APPENDIX. ONE-CELL MODEL OF INTERMEDIATE-STAGE SINTERING: COBLE'S RATE AND THE SEMILOGARITHMIC LAW

1. The cell

A compact is represented by identical space-filling tetrakaidecahedra (truncated octahedra) of edge l. Two variables describe the state: l and the radius r of the open cylindrical pores that run along the edges. Symbols: P is the pore volume fraction, ρ = 1 − P the relative density, γ the isotropic surface energy, Ω the volume of one formula unit, k Boltzmann's constant and T the temperature.

An octahedron of edge 3l has volume 9√2 l³. Cutting off its six corners removes six square pyramids of total volume √2 l³, which leaves the cell volume

V = 8√2 l³.

The cell has 36 edges, each shared by three cells, so it owns 12 edge pores. With the overlap of cylinders at the corners neglected,

P = 12πr²l/(8√2 l³) = κ(r/l)², κ = 3π/(2√2) = 3.33.   (A1)

2. Flux to one face

Matter is carried by vacant formula units, treated as a single species with diffusivity Dᵥ and number density C₀ at a flat surface. The self-diffusivity is defined as D = DᵥC₀Ω. At the concave pore surface the density is higher than C₀ by, to first order in γΩ/(kTr),

ΔC = C₀γΩ/(kTr).   (A2)

Each face is replaced by a disc of radius b that removes vacancies uniformly, at a rate g per unit volume of a layer of thickness h. The centre of the disc is held at C₀ and its rim at C₀ + ΔC. The steady equation Dᵥ(1/R)d(R dC/dR)/dR = g, regular at R = 0, gives

C(R) = C₀ + gR²/(4Dᵥ).

Hence ΔC = gb²/(4Dᵥ), and the number of vacancies removed per unit time is

J = πb²hg = 4πDᵥhΔC.   (A3)

The disc radius has dropped out, so square and hexagonal faces count alike. The 14 faces are each shared by two cells, so a cell owns 7. Every vacancy removed takes the volume Ω from the pores:

dVₚ/dt = −7JΩ = −28πhDγΩ/(kTr).   (A4)

3. Densification rate

Lattice diffusion. Coble's closure takes a layer as wide as the pore, 2r, and doubles it for the spreading of the flow into the grains: h = 4r. The radius then cancels in (A4).

The solid volume is conserved, so that dP/dt = (1 − P)(dVₚ/dt)/V. Grain growth is assumed to leave the total pore volume unchanged. At leading order in P the factor 1 − P is replaced by 1, and

dP/dt = −cDγΩ/(kTl³), c = 7√2 π = 31.1.   (A5)

At fixed l the same rate written for (r/l)² has the coefficient c/κ = 28/3 = 9.33. The two coefficients differ by the geometric factor κ of (A1).

Boundary diffusion. Here h = δ, the boundary width, and D becomes the boundary diffusivity D_b. Inserting r = l√(P/κ) gives

dP/dt = −B P^(−1/2) l^(−4), B = [7π√κ/(2√2)] D_b δγΩ/(kT).   (A6)

4. Closed solution with grain growth

The grain size G is proportional to l. Cubic growth with time constant τ reads

l³ = l₀³(1 + t/τ).   (A7)

Inserting this in (A5) and integrating from P₀ at t = 0 gives

P = P₀ − s ln(1 + t/τ), s = cDγΩτ/(kTl₀³).   (A8)

The density is therefore linear in ln(1 + t/τ). For t ≫ τ this becomes ρ = 1 − P₀ + s ln(t/τ), linear in ln t, and each doubling of the time adds s ln 2.

The pore radius follows from (A1): r² = l²P/κ. Its time derivative has the sign of 2P/3 − s. The pores thus widen as long as P > 3s/2, although the porosity falls: l² grows by a larger fraction than P falls.

5. Numbers for a CeO₂ compact at 1600 K

The compiled lattice constant a = 5.411 Å (Stimac 2024, room temperature presumed) is used without thermal expansion. Four formula units per cubic cell give Ω = a³/4 = 39.6 Å³. The remaining parameters are assumed:

γ = 1 J/m²
D = 10⁻¹⁷ m²/s
l₀ = 200 nm
τ = 600 s
P₀ = 0.2

They make the following results those of a model compact. The capillary length is γΩ/(kT) = 1.79 nm, and the slope is s = 0.0418. At the start γΩ/(kTr) = 0.0366, the largest value among the rows of the table.

t (s) | l (nm) | r (nm) | P from (A8) | ρ from (A8) | ρ from (A9)
0 | 200 | 49.0 | 0.200 | 0.800 | 0.800
1800 | 317 | 65.5 | 0.142 | 0.858 | 0.848
3600 | 383 | 72.2 | 0.119 | 0.881 | 0.868
7200 | 470 | 78.5 | 0.093 | 0.907 | 0.891
14400 | 585 | 81.9 | 0.065 | 0.935 | 0.915

The long-time gain per doubling of the time is s ln 2 = 0.0290. The radius r rises through the whole table and has its maximum at P = 3s/2 = 0.0627, reached at t = τ[exp(P₀/s − 3/2) − 1] = 1.54 × 10⁴ s.

Growth delays densification. Formally extended to P = 0, equation (A5) with fixed l = l₀ ends at τP₀/s = 2870 s, whereas (A8) ends at τ[exp(P₀/s) − 1] = 7.10 × 10⁴ s.

The last column keeps the factor 1 − P = ρ that was replaced by 1 in (A5). Then dρ/dt = ρs/(τ + t), with the solution

ρ = (1 − P₀)(1 + t/τ)^s.   (A9)

Now ln ρ, instead of ρ, is linear in ln(1 + t/τ). Because ρ < 1, this density rises more slowly than that of (A8). At the last time in the table the two differ by 0.019.

6. Comparison with the general statement

Let the rate be dP/dt = −K P^(−q) l^(−n) and let growth follow l^m = l₀^m(1 + t/τ), with positive n and m and q ≥ 0. Separation of variables gives

P^(q+1) = P₀^(q+1) − (q + 1)K l₀^(−n) I(t),   (A10)

I(t) = τ ln(1 + t/τ) for n = m,
I(t) = τ[(1 + t/τ)^(1−n/m) − 1]/(1 − n/m) for n ≠ m.

A logarithm appears when the exponent of the growth law equals that of l in the densification rate. Lattice diffusion has q = 0 and n = 3, so cubic growth makes P itself logarithmic, and (A8) is recovered. The value of c enters the slope s but not the form of the law.

Boundary diffusion has q = 1/2 and n = 4. With cubic growth, (A10) becomes

P^(3/2) = P₀^(3/2) − [9Bτ/(2l₀⁴)](1 − l₀/l).   (A11)

The bracket 1 − l₀/l tends to 1, so the reduction of P^(3/2) is bounded. For an assumed D_b δ = 10⁻²⁴ m³/s, with the other parameters unchanged and boundary diffusion acting alone, the porosity tends to 0.129 and densification stalls. Fourth-power growth, m = 4, would make P^(3/2) linear in ln(1 + t/τ).

The plot below shows the density under cubic growth against 1 + t/τ on a logarithmic axis, for the parameters of Section 5 (T = 1600 K, l₀ = 200 nm, τ = 600 s, P₀ = 0.2) and the assumed D_b δ = 10⁻²⁴ m³/s. Lattice diffusion at leading order in P, (A8), gives a straight line, and (A9), which keeps the factor 1 − P, runs somewhat below it. The curve for boundary diffusion alone bends over and stays below its limit ρ = 0.871.

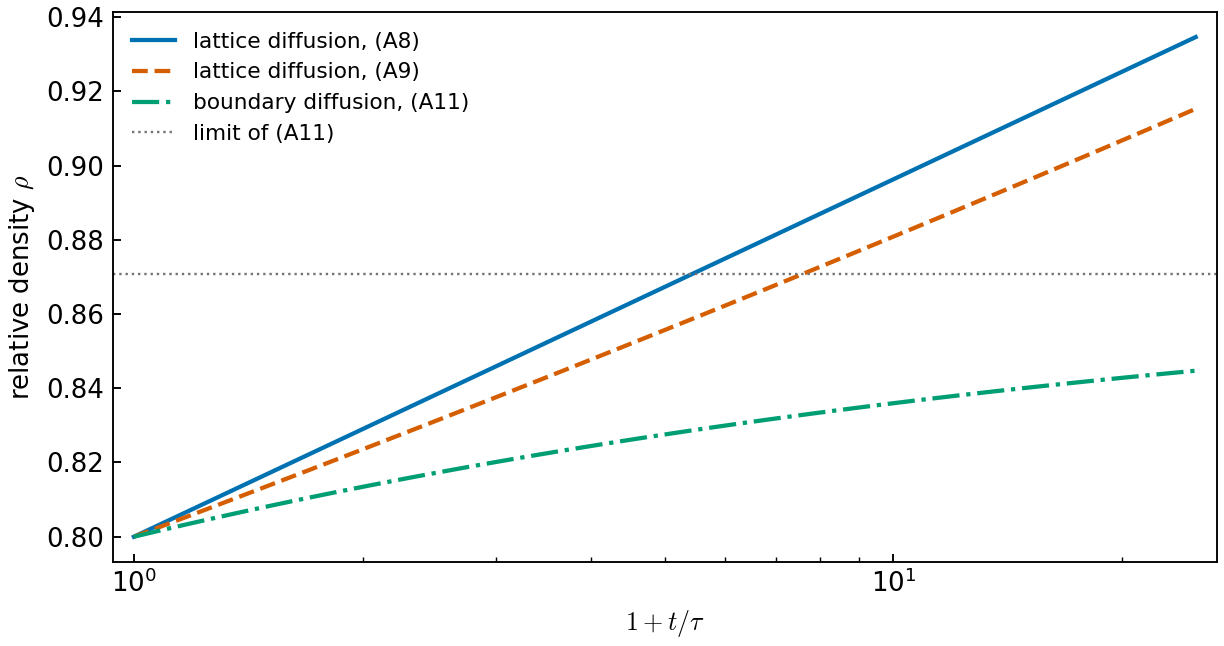

The derivation of the semilogarithmic density law thus uses, among other premises, continuous edge pores, ΔC to first order in γΩ/(kTr), the lattice-diffusion closure h = 4r, cubic grain growth that leaves the total pore volume unchanged, and the leading order in P.